Dear colleague,

The rule that converts your Raman shift into the sum of the in-plane stresses assumes plane stress in all the silicon that scatters light. Under a patterned nitride stressor the stress varies along the surface, and equilibrium then requires shear and normal stresses below the surface, where the light still reaches. I derive here what these add to the shift. The shear drops out of the centroid of the line. Where the surface is free of traction, the normal stress adds a term that begins at second order in the probing depth. Under a stripe modelled by two edge forces, the relative size of this term has a ceiling set by the elastic and phonon constants.

Where plane stress enters

I take x, y and z along the cube axes, with z = 0 at the (001) surface and z increasing into the crystal. Tension is positive, and Σ = σxx + σyy is the sum you want to measure. The crystal is linearly elastic and at uniform temperature, with compliances S₁₁, S₁₂, S₄₄ and tensor strains

εxx = S₁₁σxx + S₁₂(σyy + σzz),   2εxy = S₄₄σxy.   (1)

The other components follow by cyclic exchange of x, y and z.

The unstressed crystal has three zone-centre optical phonons of the same frequency ω₀; I quote frequencies as wavenumbers. To first order in strain, cubic symmetry allows the dynamical matrix of these modes to change by a symmetric matrix Λ with

Λxx = pεxx + q(εyy + εzz),   Λxy = 2rεxy,   (2)

and cyclic exchanges. This defines the deformation constants p, q and r, which have the dimension of frequency squared. An eigenvalue λ of Λ equals ω² − ω₀², so the mode shifts by λ/(2ω₀) to first order. Its unit eigenvector u is the direction in which the two sublattices move against each other.

For incident and scattered polarizations e and e′, the Raman tensors of the diamond structure give an amplitude proportional to

ux(ey e′z + ez e′y) + uy(ez e′x + ex e′z) + uz(ex e′y + ey e′x).

In normal backscattering ez = e′z = 0, and I take polarizations for which the last bracket is not zero. A mode then scatters with an intensity proportional to uz². I keep the Raman tensors of the unstressed crystal, since a first-order change of the intensities, multiplying first-order shifts, contributes at second order.

From (1), εzz = S₁₂Σ + S₁₁σzz and εxx + εyy = (S₁₁ + S₁₂)Σ + 2S₁₂σzz. Inserting these in (2) gives, for any state of stress,

Λzz/(2ω₀) = AΣ + Bσzz,   (3)

A = [pS₁₂ + q(S₁₁ + S₁₂)]/(2ω₀),   B = [pS₁₁ + 2qS₁₂]/(2ω₀).   (4)

Plane stress now enters twice. First, σxz = σyz = 0 makes Λxz and Λyz vanish, so that the z direction is an eigenvector, with eigenvalue Λzz, and carries all the intensity. Second, σzz = 0 removes the last term of (3). What remains is the rule

Δω = AΣ.   (5)

The difference σxx − σyy and the shear σxy appear in the xy block of Λ, whose two modes have uz = 0 and do not scatter. I now drop the two conditions in turn.

The shear and the centroid

With σxz or σyz present, the z vibration is shared among the three eigenmodes. Mode n has eigenvalue λₙ and takes a fraction wₙ of the intensity, equal to the square of the z component of its eigenvector. Because the eigenvectors are orthonormal, the three fractions add up to 1, and the spectral decomposition of Λ gives

w₁λ₁ + w₂λ₂ + w₃λ₃ = Λzz.   (6)

The intensity-weighted mean shift is therefore given by (3), however strong the mixing. If all modes have the same line shape L, and their shifts are small compared with its width, each contributes L minus its shift times the derivative L′. To first order the sum is then the unstressed line displaced rigidly by that mean shift, so the peak position measures it too.

To add up the depths I assume that the probe is a column along z, narrow compared with both its depth and the lengths over which the stress varies, that the film transmits the light without deflecting it, and that each depth scatters independently with the phonons of its local strain. Let the light have the intensity absorption coefficient α on the way in and on the way out. Depth z then has the normalized weight exp(−z/d)/d, where d = 1/(2α) is the probing depth. I write ⟨…⟩ for the average with this weight, so that ⟨z²⟩ = 2d². From here on Δω means the shift of the centroid of the whole line, and (3) and (6) give

Δω = A⟨Σ⟩ + B⟨σzz⟩.   (7)

If you divide the measured shift by A, as (5) tells you to, you obtain

Δω/A = ⟨Σ⟩(1 + η),   η = b⟨σzz⟩/⟨Σ⟩,   b = B/A.   (8)

The number η is the relative error caused by assuming plane stress. The constant r does not appear in it.

The first correction

Consider a patch of the surface on which no traction acts, so that σxz, σyz and σzz vanish at z = 0 throughout the patch. Without body forces, equilibrium reads

∂zσxz = −∂xσxx − ∂yσxy,
∂zσyz = −∂xσxy − ∂yσyy,
∂zσzz = −∂xσxz − ∂yσyz.

The first two equations make the shear stresses grow in proportion to z wherever their right sides are nonzero at the surface. The right side of the third vanishes at the surface, so σzz has no term linear in z. Differentiating the third equation with respect to z and inserting the first two gives

∂z²σzz = ∂x²σxx + 2∂x∂yσxy + ∂y²σyy.   (9)

Call the right side, evaluated at the surface, Q. Then σzz starts as Qz²/2, its average starts as Qd², and

Δω = A⟨Σ⟩ + BQd² + …   (10)

This is the first correction. Its premise is that d is small compared with the lengths over which the stress varies, including the distance to the boundary of the patch. We can rearrange Q as

Q = ½(∂x² + ∂y²)Σ + ½(∂x² − ∂y²)(σxx − σyy) + 2∂x∂yσxy.

The stress difference and the in-plane shear, which dropped out of (5), thus return through their second derivatives along the surface. For a laterally uniform stress Q vanishes.

The field under a stripe

As a model of the patterned nitride I take an infinitely long stripe along y, that is along [010], covering −a < x < a on a silicon half-space. It has thickness h and is treated as a membrane that keeps a uniform stress σf up to its edges. It then loads the silicon with two tangential line forces of magnitude F = σf h per unit length: +F along x at x = −a, and −F at x = +a. The surface between the edges is free of traction, so (10) applies there.

Nothing varies along y, and I impose plane strain, εyy = 0. With ν = −S₁₂/S₁₁, equation (1) gives

σyy = ν(σxx + σzz),   Σ = (1 + ν)σxx + νσzz.   (11)

The remaining strains are εxx = β₁σxx + β₂σzz, εzz = β₂σxx + β₁σzz and 2εxz = S₄₄σxz, where β₁ = S₁₁ + νS₁₂ and β₂ = (1 + ν)S₁₂. They must satisfy the compatibility condition ∂z²εxx + ∂x²εzz = 2∂x∂zεxz. Equilibrium gives ∂x²σxx = ∂z²σzz = −∂x∂zσxz, which turns that condition into

∂z²σxx + ∂x²σzz + 2ρ ∂x²σxx = 0,   ρ = (2β₂ + S₄₄)/(2β₁).   (12)

For a single line force +F at the origin the solution is

σxx = −Kx³/D,   σxz = −Kx²z/D,   σzz = −Kxz²/D,   (13)

with D = x⁴ + 2ρx²z² + z⁴. Substitution shows that these stresses obey equilibrium and (12). They decay at large distance and leave the surface free of traction away from the origin. The constant K follows from force balance, which requires the integral of σxz over x at any depth to equal −F. The integral of x²z/D over all x is π/√(2(1 + ρ)), so

K = F√(2(1 + ρ))/π.

Adding the fields of the two edges, I find for the surface values of σxx and Σ

σ₀(x) = −2Ka/(a² − x²),   Σ₀(x) = (1 + ν)σ₀(x).   (14)

A tensile stripe therefore compresses the silicon beneath it. Here Q = σ₀″, with primes now meaning derivatives in x, and (8) and (10) give to leading order

η ≈ c₁d²Σ₀″/Σ₀ = c₁d²(2a² + 6x²)/(a² − x²)²,   c₁ = b/(1 + ν).   (15)

At the centre this is 2c₁(d/a)². At a distance s from one edge, with d ≪ s ≪ a, it is 2c₁(d/s)². The force F has cancelled: a stronger stressor raises the shift and its correction in the same proportion.

Equation (15) compares your reading with the depth average ⟨Σ⟩. To compare it with the surface value Σ₀, I need the change of Σ with depth to the same order. By (13), σxx is even in z, and by (12) its second derivative in z at the surface is −2ρσ₀″. Hence ⟨σxx⟩ ≈ σ₀ − 2ρd²σ₀″, and (11) gives

⟨Σ⟩ ≈ Σ₀ + c₂d²Σ₀″,   c₂ = ν/(1 + ν) − 2ρ.   (16)

Together, (15) and (16) say that Δω/A ≈ Σ₀ + (c₁ + c₂)d²Σ₀″. In the correction term I may replace Σ₀ by Δω/A without changing the result at order d². Provided the lateral width of the probe is small compared with d, you can thus correct a line scan across the stripe by using its own curvature:

Σ₀ ≈ [Δω − (c₁ + c₂)d²Δω″]/A.   (17)

This also rests on the premise of (10), so d must in turn be small compared with the distance to the nearer edge.

Any probing depth, and two bounds

To lift that restriction I average (13) directly. A point under the stripe lies at distances s₁ = a + x and s₂ = a − x from the edges. An edge at distance s contributes −(K/s)g(t) to σxx and −(K/s)t²g(t) to σzz, where t = z/s and g(t) = 1/(1 + 2ρt² + t⁴). Define

I₀(δ) = (1/δ) ∫₀^∞ g(t) exp(−t/δ) dt,
I₂(δ) = (1/δ) ∫₀^∞ t²g(t) exp(−t/δ) dt.

Then

⟨σxx⟩ = −K[I₀(d/s₁)/s₁ + I₀(d/s₂)/s₂],
⟨σzz⟩ = −K[I₂(d/s₁)/s₁ + I₂(d/s₂)/s₂],   (18)

and by (8) and (11)

η = bR/(1 + ν + νR),   R = ⟨σzz⟩/⟨σxx⟩.   (19)

For the bounds I take ρ, ν and b positive, as they are for the constants used below. Then η is positive and increases with R. Under the stripe both edges contribute with the same sign, so R is a weighted mean of the two ratios I₂/I₀, and any bound on that ratio carries over to R.

The function t² increases while g decreases. By Chebyshev's integral inequality, the average of their product is less than the product of their averages, so I₂ < 2δ²I₀. With s now the distance to the nearer edge, it follows that

η < 2c₁(d/s)².   (20)

For the second bound, split the integral for I₀ − I₂ at t = 1 and substitute 1/t for t in the outer part. Since g(1/t) = t⁴g(t),

I₀ − I₂ = (1/δ) ∫₀¹ (1 − t²)g(t)[exp(−t/δ) − exp(−1/(tδ))] dt.

The integrand is positive, so R < 1, and at every point under the stripe and for every probing depth

η < b/(1 + 2ν).   (21)

This ceiling is approached for s ≪ d ≪ a. In that limit the nearer edge dominates, and the exponential tends to 1 over the range of t that contributes. The integrals of g and of t²g from 0 to ∞ both equal π/(2√(2(1 + ρ))), so ⟨σxx⟩ and ⟨σzz⟩ both tend to −F/(2d). Close to an edge, then, the probed silicon carries on average as much normal stress as stress across the stripe.

The size of the correction

For silicon I use the compiled stiffnesses C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018) and the compiled optical phonon frequency ω₀ = 517 cm⁻¹ at 300 K (Ioffe Institute). Inverting the stiffness matrix gives

S₁₁ = (C₁₁ + C₁₂)/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)] = 0.00769 GPa⁻¹,
S₁₂ = −C₁₂/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)] = −0.00214 GPa⁻¹,
S₄₄ = 1/C₄₄ = 0.0126 GPa⁻¹,

and hence ν = 0.279 and ρ = 0.500.

For the deformation constants I assume the round model values p/ω₀² = −1.8, q/ω₀² = −2.3 and r/ω₀² = −0.7. The shifts and errors that follow belong to this model. Equation (4) gives A = −2.30 cm⁻¹/GPa and B = −1.03 cm⁻¹/GPa, so b = 0.448. The coefficients in (17) are c₁ = 0.350 and c₂ = −0.783, and the ceiling (21) is 28.8 %. With κ = q/p, equation (4) also gives

b = (1 − 2νκ)/[(1 − ν)κ − ν].

Since η is proportional to b, you can use this expression to rescale each value of η below to your own deformation constants.

For the stressor I assume a tensile stress σf = 1 GPa, a thickness h = 50 nm and a half-width a = 1000 nm, so that F = 50 N/m. At the centre the surface sum is Σ₀ = −70.5 MPa, for which (5) predicts a shift of 0.162 cm⁻¹. The table gives the results at the centre for four assumed probing depths, with Δω and ⟨Σ⟩ calculated from (7), (11) and (18).

d (nm) | Δω (cm⁻¹) | η from (15) (%) | η from (19) (%) | ⟨Σ⟩/Σ₀
10 | 0.162 | 0.00701 | 0.00700 | 0.9998
50 | 0.162 | 0.175 | 0.171 | 0.9961
200 | 0.156 | 2.80 | 2.00 | 0.9421
400 | 0.142 | 11.2 | 4.87 | 0.8315

The leading term (15) agrees with the full average at the smallest depth. It lies above the full average in each row, as (20) requires, and at the largest depth it is more than twice too large.

Now move the probe to a point under the stripe 200 nm from one edge. There Σ₀ = −196 MPa, and (5) predicts 0.451 cm⁻¹. The same depths give the following.

d (nm) | Δω (cm⁻¹) | η from (19) (%) | ⟨Σ⟩/Σ₀
10 | 0.450 | 0.154 | 0.9965
50 | 0.427 | 2.46 | 0.9239
200 | 0.303 | 8.96 | 0.6171
400 | 0.218 | 12.3 | 0.4305

In the last row the averaged normal stress is −23.2 MPa. It contributes 0.0239 cm⁻¹ to the shift, which the rule (5) would report as an extra in-plane stress of −10.4 MPa.

The two departures from the surface value have opposite signs. The normal stress makes your reading larger in magnitude than ⟨Σ⟩, while the decay with depth makes ⟨Σ⟩ smaller in magnitude than Σ₀. In every row of both tables the decay wins, so the uncorrected reading underestimates the magnitude of the surface stress.

Averaging the stripe's field directly, as in (19), extends the error η beyond the leading term (15) to any probing depth. The plot shows η against d for the model constants and a = 1000 nm, at the centre and at 200 nm from one edge. Both full averages start as d², then bend over and stay below the ceiling (21) of 28.8 %, while the leading term, drawn for the centre, rises through it.

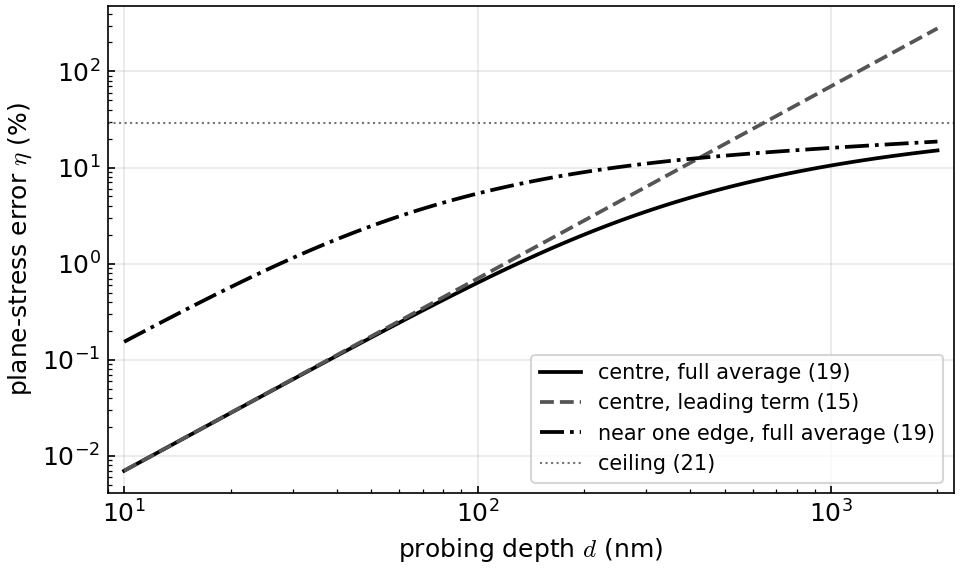

Comparing with a calculated eigenvalue

Where one edge dominates and d ≪ s, the centroid (7) differs from the shift of the eigenmode that is mostly along z by an amount of the same order as the correction we have just found. Under the stripe σxy = σyz = 0, so the y mode decouples, while the x and z modes are coupled by Λxz = rS₄₄σxz. Their diagonal elements differ by

G = Λzz − Λxx = (p − q)(S₁₁ − S₁₂)(σzz − σxx).

For |Λxz| ≪ |G|, perturbation theory puts the mostly-z eigenvalue at Λzz + Λxz²/G. Both Λxz and G are proportional to the load, so the added term is of first order in stress. For the field of one edge, (13) gives σxz² = σxxσzz, and for z ≪ s we have |σzz| ≪ |σxx|. The added shift is then χBσzz, with

χ = −(rS₄₄)²/[(p − q)(S₁₁ − S₁₂)(pS₁₁ + 2qS₁₂)].

The model constants give χ = 3.95. Under these conditions, following that one eigenvalue would therefore give a correction 4.95 times the term Bσzz. In the spectrum, however, a fraction (Λxz/G)² of the intensity passes to the other mode, whose eigenvalue lies at −G relative to Λzz. Its contribution to the mean, −Λxz²/G, cancels the added term, in agreement with (6). A calculated stress field should thus be compared with the centroid of your line through (7).

For that centroid, (20) gives a working criterion within the stripe model: the error from assuming plane stress stays below 1 % at every point under the stripe that is farther than 8.37 d from both edges. This distance is 83.7 nm for d = 10 nm. For d = 400 nm it exceeds the half-width, and even at the centre the error is 4.87 %.